Floquet scattering beyond weak drive

Problem. Weak time-periodic modulation gives first-sideband cross sections quadratic in the drive. Locate the weak-drive assumption, derive the first correction, and evaluate it for an electron on a screened atom in a CO₂-laser field.

Premises. A nonrelativistic electron (mass m, charge −e, energy E > ħω) arrives along z. The field F ẑ cos ωt is spatially uniform, with period T = 2π/ω and intensity I = ε₀cF²/2. The atom is a fixed potential V = −Ze² exp(−r/a)/(4πε₀r), treated in the first Born approximation. In the Kramers–Henneberger frame, which follows the free quiver motion,

H = H₀ + V(r + αẑ cos ωt), H₀ = p²/(2m), α = eF/(mω²).

1. Where the assumption enters

The potential is periodic and short-range, so the wave operators intertwine the one-period propagators of H and H₀. Hence the scattering operator commutes with exp(−iH₀T/ħ), and the outgoing energies are ħ²kₙ²/(2m) = E + nħω with integer n. For an open channel with amplitude fₙ, the flux ratio gives dσₙ/dΩ = (kₙ/k₀)|fₙ|². None of this restricts α.

Let ħq be the final minus the initial momentum. The displacement multiplies the transform ∫exp(−iq·r)V d³r by

exp(ix cos ωt) = Σₙ iⁿJₙ(x) exp(−inωt), x = αq·ẑ,

by the Jacobi–Anger expansion in Bessel functions. The nth term supplies the energy nħω. The Born amplitude is −m/(2πħ²) times that component of the transform:

fₙ = iⁿJₙ(x)·2Za²/(a₀u), u = 1 + q²a²,

where a₀ is the Bohr radius. Weak drive enters when Jₙ²(x) for n = ±1 is replaced by x²/4. Since |x| ≤ α(kₙ + k₀), the assumption is α(kₙ + k₀) ≪ 1.

2. First correction

From J₁ = x/2 − x³/16 + O(x⁵) and J₋₁ = −J₁,

Jₙ²(x) = (x²/4)[1 − x²/4 + O(x⁴)], n = ±1. (1)

At scattering angle θ, q·ẑ = kₙ cos θ − k₀ and q² = kₙ² + k₀² − 2kₙk₀ cos θ. Eliminating θ and integrating over azimuth gives

x = β(b − u), β = α/(2k₀a²), b = 1 + (kₙ² − k₀²)a²,

with solid-angle element π du/(kₙk₀a²). Therefore

σₙ = C ∫Jₙ²(β(b − u)) du/u², C = 4πZ²a²/(a₀k₀)², (2)

between the limits u = 1 + (kₙ − k₀)²a² and u = 1 + (kₙ + k₀)²a². Inserting (1) yields

σₙ = σ_weak[1 − δ + O(α⁴)], σ_weak = Cβ²M₂/4, δ = β²M₄/(4M₂). (3)

The moments Mⱼ = ∫(b − u)ʲ du/u², taken between the same limits, are

M₂ = [u − 2b ln u − b²/u],
M₄ = [u³/3 − 2bu² + 6b²u − 4b³ ln u − b⁴/u].

Both integrands are nonnegative, so the correction lowers the cross section, by a fraction δ proportional to I.

3. Size

The model has assumed parameters Z = 1, a = 0.5 Å and laser wavelength 10.6 µm. Take E = 500 eV and I = 10⁵ W/cm². Then ħω = 0.117 eV, α = 0.0483 Å and k₀ = 11.5 Å⁻¹. Although α/a is 0.0967, the expansion parameter for n = +1 is α(k₁ + k₀) = 1.11.

For this absorption sideband β = 0.00844, M₂ = 122 and M₄ = 7.37 × 10⁵, giving:

Quadratic law: σ_weak = 1.86 × 10⁻²⁰ cm²
With the first correction: σ_weak(1 − δ) = 1.66 × 10⁻²⁰ cm²
Numerical integration of (2): σ₁ = 1.68 × 10⁻²⁰ cm²

The first correction is thus a reduction by δ = 10.7 %, against 9.93 % from (2); it removes more than nine tenths of the quadratic law's error within this Born model. Keeping δ below 1 % requires I < 9330 W/cm².

The step from the integral (2) to the expansion (3) is tested in the figure, which plots both for n = +1, divided by σ_weak, against intensity at E = 500 eV, Z = 1, a = 0.5 Å and wavelength 10.6 µm. Both fall below the quadratic law as I grows, and they stay close to each other up to about the I = 10⁵ W/cm² of the example. At higher intensity 1 − δ increasingly overstates the reduction, and the full Bessel function in (2) is needed.

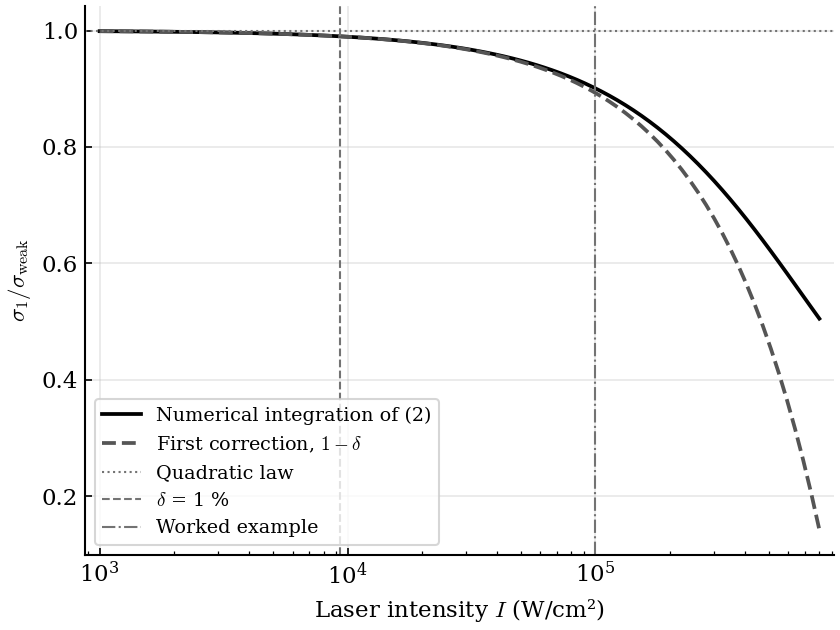

